# Response of an alignment sensor read in fifth order

Dear colleague,

You want to read the same alignment mark in fifth order instead of first, for finer interpolation. How does the reading respond when we change the order, the wavelength, the groove width, the balance of the beams or the slope of the groove floor? For each change I give the reasoning first and the calculation second.

## The signal

Let a scalar plane wave of wavelength $\lambda$ and time dependence $e^{-i\omega t}$ fall normally from vacuum on a mark of pitch $P$. Treat the mark as an infinite periodic thin screen that multiplies the field by a reflection factor $r(u)$. Here $u=X-x$, with $X$ fixed in the sensor and $x$ the displacement of the mark. Then

$$r=\sum_m c_m e^{2\pi i m(X-x)/P},\qquad c_m=\frac1P\int_{-P/2}^{P/2}r(u)\,e^{-2\pi i m u/P}\,du .$$

Order $m$ has amplitude $c_m e^{-2\pi i m x/P}$ and leaves at $\sin\theta_m=m\lambda/P$. The sensor collects orders $\pm n$, which requires $n\lambda/P<\mathrm{NA}$, its numerical aperture. It transmits fractions $T_\pm$ of their power, adds a phase $\chi$ to order $-n$, and superposes them in a common mode on a lossless, equally dividing splitter. For an incident photon rate $J$, the two outputs are

$$I_{1,2}=\frac J2\left|\sqrt{T_+}\,c_n e^{-2\pi i n x/P}\pm\sqrt{T_-}\,c_{-n}e^{2\pi i n x/P+i\chi}\right|^2 .$$

Multiplying out gives

$$I_{1,2}=I_0\left[1\pm V\cos\left(\frac{4\pi n x}{P}+\phi_0\right)\right],\tag{1}$$

with

$$I_0=\frac J2\left(T_+|c_n|^2+T_-|c_{-n}|^2\right),\qquad V=\frac{J\sqrt{T_+T_-}\,|c_nc_{-n}|}{I_0},$$

and $\phi_0=\chi+\arg c_{-n}-\arg c_n$. **The signal period is $P/(2n)$, independent of wavelength.** A symmetric mark, $r(-u)=r(u)$, has $c_{-n}=c_n$ and therefore $\phi_0=\chi$. We calibrate on this value, so an additional phase $\delta\phi$ is read as a displacement

$$\delta x=\frac{P\,\delta\phi}{4\pi n}.\tag{2}$$

For the noise, count photons for a time $\tau$, during which $N=J\tau$ reach the mark. Take the two counts as independent Poisson variables with mean total $M=2I_0\tau$. Where the cosine vanishes, their difference has variance $M$ and a slope in $x$ of magnitude $4\pi nVM/P$. Linear error propagation at this working point gives the standard deviation

$$\sigma_x=\frac{P}{4\pi nV\sqrt M}.\tag{3}$$

## The reference mark

Our model mark has one groove per period, of width $fP$ and depth $d$, centred on $u=0$. Set $r=e^{i\psi}$ in the groove, with $\psi=4\pi d/\lambda$, and $r=1$ elsewhere. For $m\ne0$,

$$c_m=(e^{i\psi}-1)\frac{\sin\pi mf}{\pi m},\qquad \eta_m=|c_m|^2=\frac{4\sin^2(\psi/2)\sin^2\pi mf}{\pi^2m^2}.\tag{4}$$

With $T_\pm=1$ we have $V=1$ and $M=2N\eta_n$, so that

$$\sigma_x=\frac{P}{8\sqrt{2N}\,\left|\sin(\psi/2)\sin\pi nf\right|}.\tag{5}$$

I assume $P$ = 16 µm, $d$ = 100 nm, $f=1/2$, $\lambda$ = 633 nm, NA = 0.3 and $N$ = 10⁸. All numbers below belong to this model, and each change starts from these values.

## Change 1: first order to fifth

*Reasoning.* The phase runs five times faster with $x$, so a fixed phase error costs one fifth as much displacement. But the amplitude in (4) falls as $1/n$ for odd $n$. We collect 25 times fewer photons, the phase noise grows fivefold, and the photon noise in position should stay the same.

*Calculation.* The period falls from 8 µm to 1.60 µm. An assumed phase offset of 0.01 rad gives, by (2), an error of 12.7 nm in first order and 2.55 nm in fifth. The efficiency per order falls from 28.4 % to 1.14 %. In (5), $|\sin(\pi n/2)|=1$ for both orders, so $\sigma_x$ = 0.169 nm for both.

The shorter period also shortens the unambiguous range. The first-order reading selects the right fifth-order fringe if the errors of the two readings differ by less than half the fine period, 800 nm. The position is then known modulo $P/2$.

## Change 2: a shorter wavelength

*Reasoning.* The displacement phase measures the fraction of a pitch by which the mark has moved, so the period cannot respond. With $\chi$ held fixed, neither can the reading of a symmetric mark. The groove phase does respond: our $\psi$ lies below $\pi$, and raising it towards $\pi$ brightens the orders and lowers the noise.

*Calculation.* Going to 532 nm at fixed $N$ raises $\psi$ from 1.99 rad to 2.36 rad. The fifth-order efficiency rises by 22 %, and $\sigma_x$ falls to 0.153 nm. The period remains 1.60 µm, while $\sin\theta_5$ falls from 0.198 to 0.166. In the opposite direction, the fifth orders leave the aperture at $\lambda=\mathrm{NA}\,P/5$ = 960 nm.

## Change 3: a narrower groove

*Reasoning.* The factor $\sin\pi nf$ is the interference of waves from the two groove edges. At $f=1/2$ they reinforce each other fully in odd orders, so a change of either sign loses light. Their relative phase changes five times faster in fifth order, making the loss 25 times larger to leading order. Symmetry is preserved, so the reading stays put.

*Calculation.* For $f=1/2+\epsilon$ and odd $n$, equation (4) multiplies the efficiency by $\cos^2\pi n\epsilon=1-(\pi n\epsilon)^2+\dots$ At $f$ = 0.45, the first order loses 2.4 % and the fifth loses 50 %. The fifth-order noise rises to 0.239 nm. At $f=2/5$ the fifth-order signal vanishes. Beyond that point $c_5$ and $c_{-5}$ have both changed sign, and the fringes return with the same $\phi_0$.

The two orders are equally quiet at $f=1/2$, but on either side the first-order noise barely moves, while the fifth-order noise climbs steeply as $f$ approaches $2/5$ or $3/5$, where that signal vanishes. The curves show $\sigma_x$ from (5) against the groove width, with $P$ = 16 µm, $d$ = 100 nm, $\lambda$ = 633 nm and $N$ = 10⁸ held fixed.

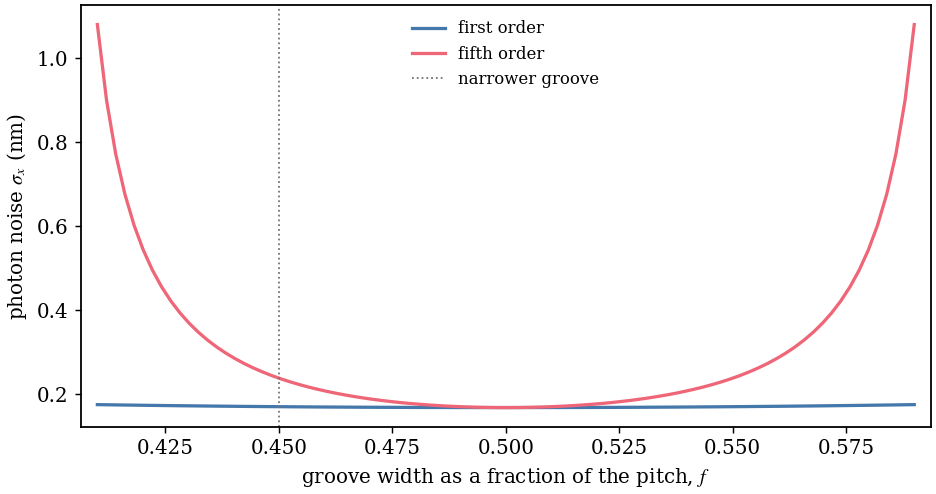

## Change 4: one beam attenuated

*Reasoning.* A loss that adds no phase changes the modulus of one amplitude and leaves its argument alone. The fringes should keep their positions, lose contrast and become noisier.

*Calculation.* With $T_+=1$ and $T_-=T$, we get $V=2\sqrt T/(1+T)$ and $M=N\eta_n(1+T)$. By (3), the noise is multiplied by $\sqrt{(1+T)/(2T)}$, whatever the order. For $T$ = 0.5, the contrast falls to 0.943 and $\sigma_x$ rises by 22 %, to 0.207 nm. Since $\phi_0$ does not contain $T$, the shift is zero.

## Change 5: a sloping groove floor

Let the depth be $d+2\Delta u/P$ for $|u|<P/4$, so that the edge at positive $u$ is deeper than the other by $\Delta>0$.

*Reasoning.* The slope adds a phase ramp. To first order in $\Delta$, and for odd $n$, this ramp strengthens the groove's contribution to order $+n$ and weakens its contribution to order $-n$. The relative change is set by the ratio of this ramp to the order's own phase gradient, and so scales as $1/n$. For $0<\psi<\pi$, strengthening the first term of $e^{i\psi}-1$ lowers the argument of the sum. Thus $\arg c_n$ falls, $\arg c_{-n}$ rises, and $\delta\phi$ is positive. Equation (2) supplies another $1/n$: expect a false shift towards the deeper edge, 25 times smaller in fifth order.

*Calculation.* With $\beta=2\pi\Delta/\lambda$, the groove has $r=e^{i(\psi+4\beta u/P)}$. For odd $n$ the Fourier integral gives

$$c_{\pm n}=\frac{\sin(\pi n/2)}{\pi n}\left[\frac{e^{i\psi}\cos\beta}{1\mp2\beta/(\pi n)}-1\right].\tag{6}$$

Expand to first order in $\beta$, for $\sin(\psi/2)\neq0$, and use $e^{i\psi}/(e^{i\psi}-1)=\tfrac12[1-i\cot(\psi/2)]$. The flat-floor coefficients are multiplied by

$$1\pm\frac{\beta}{\pi n}\left[1-i\cot(\psi/2)\right].$$

Hence $\delta\phi=2\beta\cot(\psi/2)/(\pi n)$, and

$$\delta x_n=\frac{P\Delta}{\pi\lambda n^2}\cot\frac{2\pi d}{\lambda}.\tag{7}$$

For an assumed $\Delta$ = 2 nm, the shift is +10.5 nm in first order and +0.420 nm in fifth. The unexpanded coefficients (6) give 10.5 nm and 0.420 nm. Although the period is still independent of wavelength, this offset depends on it: at 532 nm the fifth-order shift falls to 0.315 nm.

Equation (7) also gives you a correction. If the floor slope is the sole source of error, the readings on corresponding fringes are $x_1=x+25\,\delta x_5$ and $x_5=x+\delta x_5$. To first order in $\beta$, the position of the mark then follows without knowledge of $\Delta$ or $d$:

$$x=x_5-\frac{x_1-x_5}{24}.$$

Yours,

A colleague in theory